\section*{Flopping-mode EDSR: a wrong Rabi frequency and its repair}

The first derivation below is \textbf{wrong}: it drops one of the two virtual paths of electric dipole spin resonance (EDSR) in a double dot.

\subsection*{Model}

One electron of charge $-e$ occupies two dots a distance $d$ apart, with one orbital each, equal on-site energies and tunnel coupling $t>0$. Pauli matrices $\tau$ act on position ($\tau_z=\pm1$ labels the dots) and $\sigma$ on spin. A field $B$ along $z$ gives $E_z=g\mu_B B$, where $g$ is the magnitude of the $g$-factor and $\uparrow$ the upper Zeeman level. A magnet adds transverse fields $\pm b$. With time $s$ and an electric field $E_0\cos\omega s$ along the interdot axis,
\begin{equation}
H=-t\tau_x+\frac{E_z}{2}\sigma_z+\lambda\tau_z\sigma_x+F\tau_z\cos\omega s,
\qquad \lambda=\frac{g\mu_B b}{2},\quad F=\frac{eE_0d}{2}.
\label{eq:H}
\end{equation}
The symmetric and antisymmetric orbitals $S$ and $A$ have energies $-t$ and $+t$, and $\tau_z$ interchanges them. We assume $0<E_z<2t$ and $0<\lambda,F\ll 2t-E_z$, and work to first order in each of $\lambda$ and $F$.

Let $|0\rangle$ and $|1\rangle$ be the two lowest undriven eigenstates and $M=\langle1|\tau_z|0\rangle$. On resonance, for $F|M|\ll E_z$, the rotating-wave approximation leaves the coupling $FM/2$. The flip probability is then $\sin^2(\pi f_Rs)$, with $hf_R=F|M|$.

\subsection*{The wrong attempt}

The magnet couples $|S{\uparrow}\rangle$ to $|A{\downarrow}\rangle$ across the gap $2t-E_z$, so
\begin{equation}
|1\rangle=|S{\uparrow}\rangle-\frac{\lambda}{2t-E_z}|A{\downarrow}\rangle .
\label{eq:one}
\end{equation}
The ground state is farther from its partner, so the attempt leaves it unmixed:
\begin{equation}
|0\rangle=|S{\downarrow}\rangle \qquad\text{(wrong)}.
\label{eq:bad}
\end{equation}
This gives a single denominator:
\begin{equation}
M^{\mathrm{wrong}}=-\frac{\lambda}{2t-E_z},\qquad
hf_R^{\mathrm{wrong}}=\frac{eE_0d\,g\mu_Bb}{4(2t-E_z)} .
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Set $E_z=0$ and freeze the drive at $F\cos\omega s=u$. Now $\sigma_x$ is conserved, with eigenvalues $\eta=\pm1$, and the two lower energies are
\begin{equation}
-\sqrt{t^2+(u+\lambda\eta)^2}
=-t-\frac{u^2+\lambda^2}{2t}-\frac{\lambda}{t}\,u\eta+\dots
\end{equation}
The spin-dependent term is $-(\lambda/t)\,u\sigma_x$, so $M$ must tend to $-\lambda/t$ as $E_z\to0$. Equation~\eqref{eq:wrong} gives $-\lambda/2t$, half of that.

\subsection*{The faulty line}

Equation~\eqref{eq:bad} omits an admixture of the same order in $\lambda$ as the one kept in Eq.~\eqref{eq:one}. The attempt counts the path $S{\downarrow}\to A{\downarrow}\to S{\uparrow}$ (drive, then magnet) and misses $S{\downarrow}\to A{\uparrow}\to S{\uparrow}$ (magnet, then drive).

\subsection*{The mended derivation}

The ground state mixes across the gap $2t+E_z$:
\begin{equation}
|0\rangle=|S{\downarrow}\rangle-\frac{\lambda}{2t+E_z}|A{\uparrow}\rangle .
\end{equation}
Together with Eq.~\eqref{eq:one}, this gives two amplitudes of equal sign,
\begin{equation}
M=-\frac{\lambda}{2t-E_z}-\frac{\lambda}{2t+E_z}=-\frac{4t\lambda}{4t^2-E_z^2},
\end{equation}
whose sum has the required limit $-\lambda/t$. Hence
\begin{equation}
\boxed{hf_R=\frac{t\,eE_0d\,g\mu_Bb}{4t^2-E_z^2}}
\label{eq:right}
\end{equation}

\subsection*{Size of the error}

Dividing the two results gives
\begin{equation}
r=\frac{f_R^{\mathrm{wrong}}}{f_R}=\frac{2t+E_z}{4t},
\end{equation}
which lies between $1/2$ and $1$. It is independent of $b$ and $E_0$, so weakening the magnet or the drive leaves the relative error unchanged.

For a model GaAs double dot with a cobalt magnet, assume $g=0.4$, $B=1$~T, $b=20$~mT, $t=0.03$~meV, $d=100$~nm and $E_0=20$~V/m. Then $E_z=0.0232$~meV, and $\lambda$ and $F$ are 0.0063 and 0.027 times $2t-E_z$.

Equation~\eqref{eq:right} gives $f_R=2.19$~MHz. As a check, the resonant quasienergy splitting of Eq.~\eqref{eq:H}, from a Floquet matrix with seven harmonics, corresponds to 2.19~MHz. The wrong formula gives 1.52~MHz, which is 31\% too low.

Adding the two virtual paths is the step that repairs $M$, and the figure shows their magnitudes $\lambda/(2t\mp E_z)$ and their sum against $E_z/2t$, in units of $\lambda/t$, so that no other parameter enters. At $E_z=0$ the paths contribute equally, and the wrong attempt reaches only half of the required limit. As $E_z$ grows the kept path dominates, but at the example's $E_z/2t=0.39$ the omitted one still supplies 31\% of $|M|$, and hence of $f_R$.

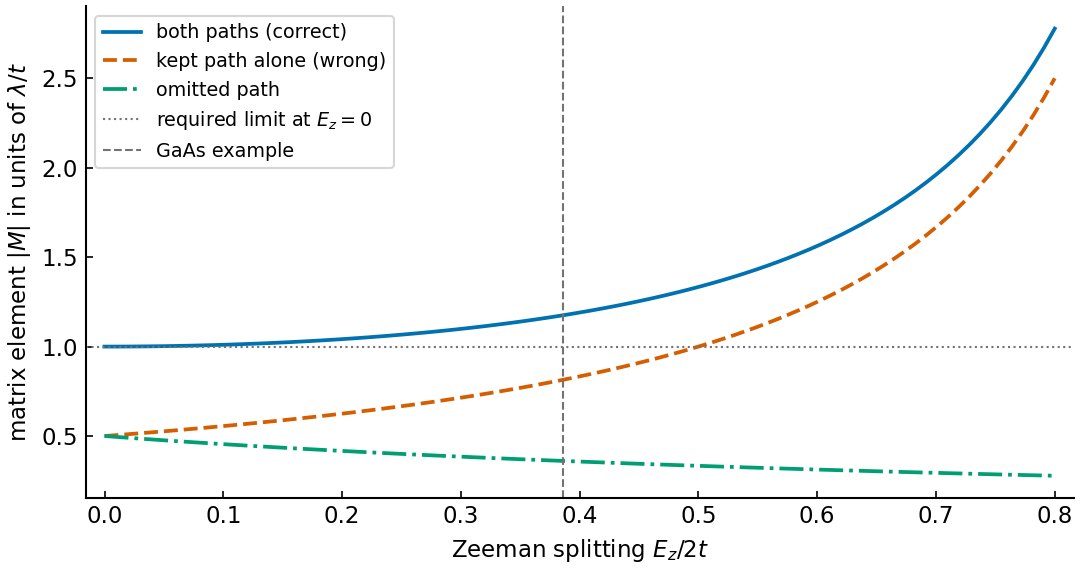

A $\pi$ pulse timed with the wrong formula lasts $1/(2f_R^{\mathrm{wrong}})=329$~ns instead of 228~ns. It overrotates the model's spin to 260 degrees and flips it with probability $\sin^2(\pi/2r)=0.59$.